\section*{Anticorrelated edges of one line under shared acid blur}

\subsection*{Premises and conventions}

I want the correlation between the two edge displacements of a single resist line when the same acid clouds reach both edges. The line runs along $y$, and its mean edges are at $x_L=-w/2$ and $x_R=+w/2$. I count both displacements, $u_L$ and $u_R$, as positive towards $+x$. This is the same-axis convention, and the sign of the correlation depends on it.

My premises are these.
\begin{enumerate}
\item Exposure events form a Poisson process in the plane of the film, with areal density $n(x)$. The density does not depend on $y$ and is even in $x$.
\item Every event leaves the same acid cloud, a normalised isotropic Gaussian whose standard deviation along each axis is $s$. I measure acid in units of the amount left by one event, so the yield per event drops out.
\item The edge is the contour on which the blurred acid density $A$ equals a fixed threshold $A_{\mathrm{th}}$. The line is the region with $A>A_{\mathrm{th}}$.
\item Displacements are kept to first order in the acid fluctuation.
\end{enumerate}

With the one-dimensional Gaussian
\begin{equation}
g(t)=\frac{1}{\sqrt{2\pi}\,s}\,e^{-t^2/(2s^2)},
\label{eq:g}
\end{equation}
the cloud of an event at $(x',y')$ is $g(x-x')\,g(y-y')$, and the acid density is the sum of these clouds over all events.

\subsection*{Mean and covariance of the acid}

I divide the plane into small cells of area $\Delta S$. Cell $i$, centred at $(x_i,y_i)$, contains $N_i$ events. By the Poisson premise the $N_i$ are independent, and each has variance equal to its mean, $n(x_i)\Delta S$. The acid density is
\begin{equation}
A(x,y)=\sum_i N_i\,g(x-x_i)\,g(y-y_i).
\end{equation}
Taking the mean, letting the cells shrink and using $\int g(y-y')\,dy'=1$, I get
\begin{equation}
\bar A(x)=\int n(x')\,g(x-x')\,dx'.
\label{eq:mean}
\end{equation}

Let $\delta A=A-\bar A$. In the covariance between the points $(x_1,y_1)$ and $(x_2,y_2)$, terms from different cells vanish by independence. Each remaining term carries the variance $n(x_i)\Delta S$, so
\begin{equation}
C_{12}=\int n(x')\,g(x'-x_1)\,g(x'-x_2)\,dx'
\int g(y'-y_1)\,g(y'-y_2)\,dy'.
\label{eq:campbell}
\end{equation}
An event therefore contributes to the covariance in proportion to the product of the acid it delivers to the two points.

\subsection*{The overlap of two clouds}

Both integrals contain a product of two Gaussians. With the midpoint $x_m=(x_1+x_2)/2$, completing the square gives
\begin{equation}
(x'-x_1)^2+(x'-x_2)^2=2(x'-x_m)^2+\tfrac12(x_1-x_2)^2 .
\end{equation}
I divide by $2s^2$ and exponentiate:
\begin{equation}
g(x'-x_1)\,g(x'-x_2)=\frac{e^{-(x_1-x_2)^2/(4s^2)}}{2\sqrt{\pi}\,s}\;h(x'-x_m),
\qquad
h(t)=\frac{e^{-t^2/s^2}}{\sqrt{\pi}\,s}.
\label{eq:product}
\end{equation}
The function $h$ is a normalised Gaussian of standard deviation $s/\sqrt2$. The prefactors agree, since $(2\sqrt\pi\,s)(\sqrt\pi\,s)=2\pi s^2$.

The $y$ integral has no density weight, so $h$ integrates to one. In the $x$ integral $h$ averages the event density around the midpoint. I call that average
\begin{equation}
N(x)=\int n(x')\,h(x'-x)\,dx'.
\label{eq:N}
\end{equation}
The covariance becomes
\begin{equation}
C_{12}=\frac{N(x_m)}{4\pi s^2}\,
\exp\!\left[-\frac{(x_1-x_2)^2+(y_1-y_2)^2}{4s^2}\right].
\label{eq:cov}
\end{equation}
The 4 in the exponent comes from the overlap of two clouds: their variances add to $2s^2$, and a Gaussian of that variance has $4s^2$ in its exponent.

\subsection*{From acid fluctuation to edge displacement}

Let $G=\bar A'(x_L)>0$. The mean acid profile is even because $n$ and $g$ are even, so its derivative is odd and $\bar A'(x_R)=-G$. At a displaced edge $A=A_{\mathrm{th}}$, while $\bar A=A_{\mathrm{th}}$ at the mean edge. Expanding at the left edge gives
\begin{equation}
0=G u_L+\delta A_L+u_L\,\partial_x\delta A_L+\tfrac12\bar A''(x_L)\,u_L^2+\dots
\label{eq:expand}
\end{equation}

To order these terms, I multiply the event density and the threshold by a common factor $\lambda$. Then $G$ and $\bar A''$ grow as $\lambda$, and $\delta A$ and its derivative grow as $\lambda^{1/2}$. Balancing the first two terms gives $u_L\sim\lambda^{-1/2}$. These two terms are then of order $\lambda^{1/2}$, and the next two are of order one. Premise 4 is thus the leading order at high event density for a fixed profile shape. At that order
\begin{equation}
u_L=-\frac{\delta A_L}{G},\qquad u_R=+\frac{\delta A_R}{G}.
\label{eq:u}
\end{equation}
The signs make sense to me: extra acid at the left edge pushes that edge to the left, and extra acid at the right edge pushes that one to the right. In both cases the line grows.

\subsection*{The correlation}

I take both edges at the same $y$. Equation \eqref{eq:cov} with coincident points gives the single-edge variance. Since $N$ is even, it is the same for both edges:
\begin{equation}
\sigma_x^2=\langle u_L^2\rangle=\langle u_R^2\rangle=\frac{N(w/2)}{4\pi s^2G^2}.
\label{eq:sigma}
\end{equation}
For the cross term the points are $w$ apart and their midpoint is the line centre, so
\begin{equation}
\langle u_Lu_R\rangle=-\frac{\langle\delta A_L\,\delta A_R\rangle}{G^2}
=-\frac{N(0)}{4\pi s^2G^2}\,e^{-w^2/(4s^2)}.
\end{equation}
Dividing the second by the first, I find
\begin{equation}
c=\frac{\langle u_Lu_R\rangle}{\sigma_x^2}=-\rho\,e^{-w^2/(4s^2)},
\qquad \rho=\frac{N(0)}{N(w/2)}.
\label{eq:general}
\end{equation}
The slope has cancelled. The factor $\rho$ compares the event density around the line centre, where the shared events are weighted most, with the density around an edge.

\subsection*{Locally uniform density}

A strictly uniform density would give $G=0$ and hence no edge. I therefore read ``locally uniform'' as a limit of weak modulation. I write $n(x)=n_0[1+m f(x)]$ with $f$ bounded, even and fixed, and with a threshold that keeps the edges at $\pm w/2$, where the blurred $f$ has a nonzero slope. If $F$ is the average of $f$ with weight $h$, then
\begin{equation}
\rho=\frac{1+mF(0)}{1+mF(w/2)}\;\longrightarrow\;1\qquad(m\to0).
\end{equation}
I take the high-density limit first, at fixed $m$, so that the linear relation \eqref{eq:u} stands, and then let $m$ go to zero. The result is
\begin{equation}
\boxed{\,c=-e^{-w^2/(4s^2)}\,}
\label{eq:c}
\end{equation}

\subsection*{Width and centre}

The width fluctuation is $\delta W=u_R-u_L$. Its variance is
\begin{equation}
\langle\delta W^2\rangle=\sigma_x^2+\sigma_x^2-2c\,\sigma_x^2=2\sigma_x^2(1-c),
\label{eq:W}
\end{equation}
and with \eqref{eq:c}
\begin{equation}
\boxed{\,\langle\delta W^2\rangle=2\sigma_x^2\left[1+e^{-w^2/(4s^2)}\right]\,}
\label{eq:Wuniform}
\end{equation}
The centre displacement $u_C=(u_L+u_R)/2$ has variance
\begin{equation}
\langle u_C^2\rangle=\tfrac12\sigma_x^2(1+c).
\label{eq:C}
\end{equation}
Combining the two variances gives $\langle\delta W^2\rangle+4\langle u_C^2\rangle=4\sigma_x^2$. At fixed $\sigma_x$, shared blur moves fluctuation out of the line's position and into its width. For $w\gg s$ the exponential vanishes and $\langle\delta W^2\rangle$ tends to $2\sigma_x^2$, the value for independent edges.

If I had counted displacements as positive outwards from the line, $u_L$ would change sign and the correlation would be $-c>0$. The width variance would not change, because the width would then be the sum of the two displacements.

\subsection*{Averages along the line}

I also want to know whether averaging the edges over a segment of length $\ell$ changes $c$. In \eqref{eq:cov} the dependence on $y_1-y_2$ is a separate factor, the same for an edge with itself and for the two edges with each other. Averaging both positions over the segment multiplies every variance and covariance by
\begin{equation}
J=\frac{1}{\ell^2}\int_0^\ell\!\!\int_0^\ell e^{-(y_1-y_2)^2/(4s^2)}\,dy_1\,dy_2 .
\end{equation}
This factor cancels in $c$. Equation \eqref{eq:general} therefore holds for segment averages too, and \eqref{eq:W} holds with $\sigma_x^2$ replaced by $J\sigma_x^2$.

\subsection*{A density with finite modulation}

To see what $\rho$ does at finite contrast, I take equal lines and spaces of pitch $2w$:
\begin{equation}
n(x)=n_0\,[1+m\cos kx],\qquad k=\pi/w,\qquad 0<m\le1.
\end{equation}
Averaging $\cos kx$ with a Gaussian of variance $v$ multiplies it by $e^{-kv k/2}=e^{-k^2v/2}$, the Fourier transform of the Gaussian. The acid cloud has $v=s^2$ and $h$ has $v=s^2/2$. With $b=e^{-k^2s^2/2}$,
\begin{equation}
\bar A(x)=n_0[1+mb\cos kx],\qquad N(x)=n_0[1+m\sqrt b\,\cos kx].
\end{equation}
The threshold $A_{\mathrm{th}}=n_0$ puts the edges at $kx=\pm\pi/2$, that is, at $x=\pm w/2$. There $N=n_0$ and $G=n_0mbk$, so
\begin{equation}
\sigma_x^2=\frac{1}{4\pi s^2\,n_0\,(mbk)^2},\qquad
\rho=1+m\sqrt b .
\label{eq:sine}
\end{equation}
The line centre is the density maximum, which gives $\rho>1$ and a stronger anticorrelation than \eqref{eq:c}. For the neighbouring space the midpoint is the density minimum. The two edge slopes are again opposite, and the same steps give $\rho=1-m\sqrt b$, a weaker anticorrelation. Both values tend to one as $m\to0$.

I can also gauge the linearisation in this model. At the edge $\bar A''=0$, so the first neglected term in \eqref{eq:expand} is $u\,\partial_x\delta A$. Its size relative to $Gu$ is set by the slope fluctuation. Differentiating \eqref{eq:cov} once in $x_1$ and once in $x_2$, and then letting the points coincide at the edge, where $N''=0$, gives
\begin{equation}
\frac{\langle(\partial_x\delta A)^2\rangle}{G^2}=\frac{n_0}{4\pi s^2G^2}\,\frac{1}{2s^2}=\frac{\sigma_x^2}{2s^2}.
\label{eq:slope}
\end{equation}

\subsection*{Numerical illustration: a 10 nm EUV line with 5 nm total blur}

I take $w=10\,\mathrm{nm}$ and read the total blur as the standard deviation of the cloud, $s=5\,\mathrm{nm}$. The uniform-density result \eqref{eq:c} needs nothing else:
\begin{equation}
c=-e^{-w^2/(4s^2)}=-0.368,\qquad
\frac{\langle\delta W^2\rangle^{1/2}}{\sigma_x}=\sqrt{2(1+0.368)}=1.65.
\end{equation}
Independent edges would give the ratio $\sqrt2=1.41$.

For absolute widths I use the periodic model with an assumed event density $n_0=4\,\mathrm{nm^{-2}}$ and an assumed modulation $m=0.5$. These make the following lengths properties of the model. The blur factor is $b=0.291$, and \eqref{eq:sine} gives $\sigma_x=0.617\,\mathrm{nm}$. The root-mean-square relative slope fluctuation from \eqref{eq:slope} is 0.0872.

At this modulation $\rho=1.27$ for the line, so its correlation is $c=-0.467$. The standard deviations at one position along the line are
\begin{equation}
\langle\delta W^2\rangle^{1/2}=1.06\,\mathrm{nm},\qquad
\langle u_C^2\rangle^{1/2}=0.318\,\mathrm{nm}.
\end{equation}
With the same $\sigma_x$, the uniform-density formula \eqref{eq:Wuniform} gives a width deviation of $1.02\,\mathrm{nm}$, and independent edges would give $0.872\,\mathrm{nm}$. For the neighbouring space the correlation is $-0.269$.

The correlations for the line, the uniform-density limit and the neighbouring space separate at intermediate widths and draw together at both ends of the range, near $-1$ for narrow lines and near zero for wide ones. They are plotted against $w$ to leading order at high event density, with the blur fixed at $s=5\,\mathrm{nm}$, the pitch kept at $2w$, and $m=0.5$ for the line and the space. The vertical line marks the width of the example, $w=10\,\mathrm{nm}$.

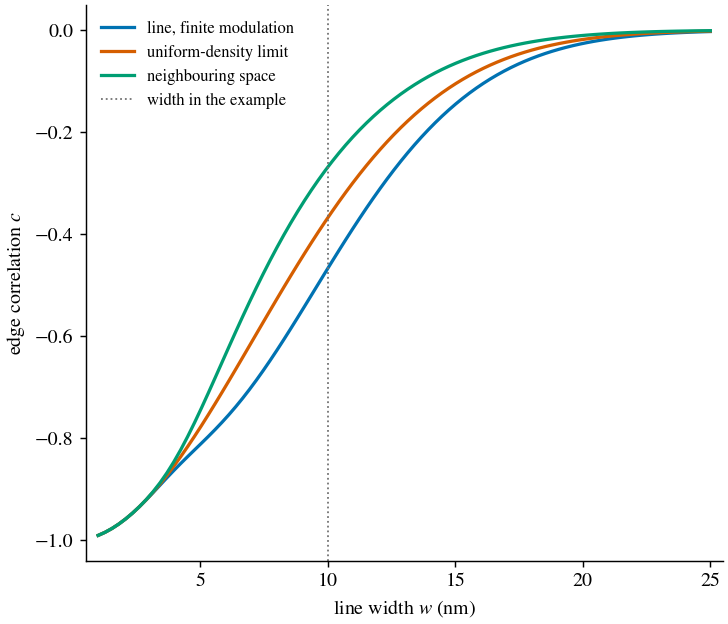

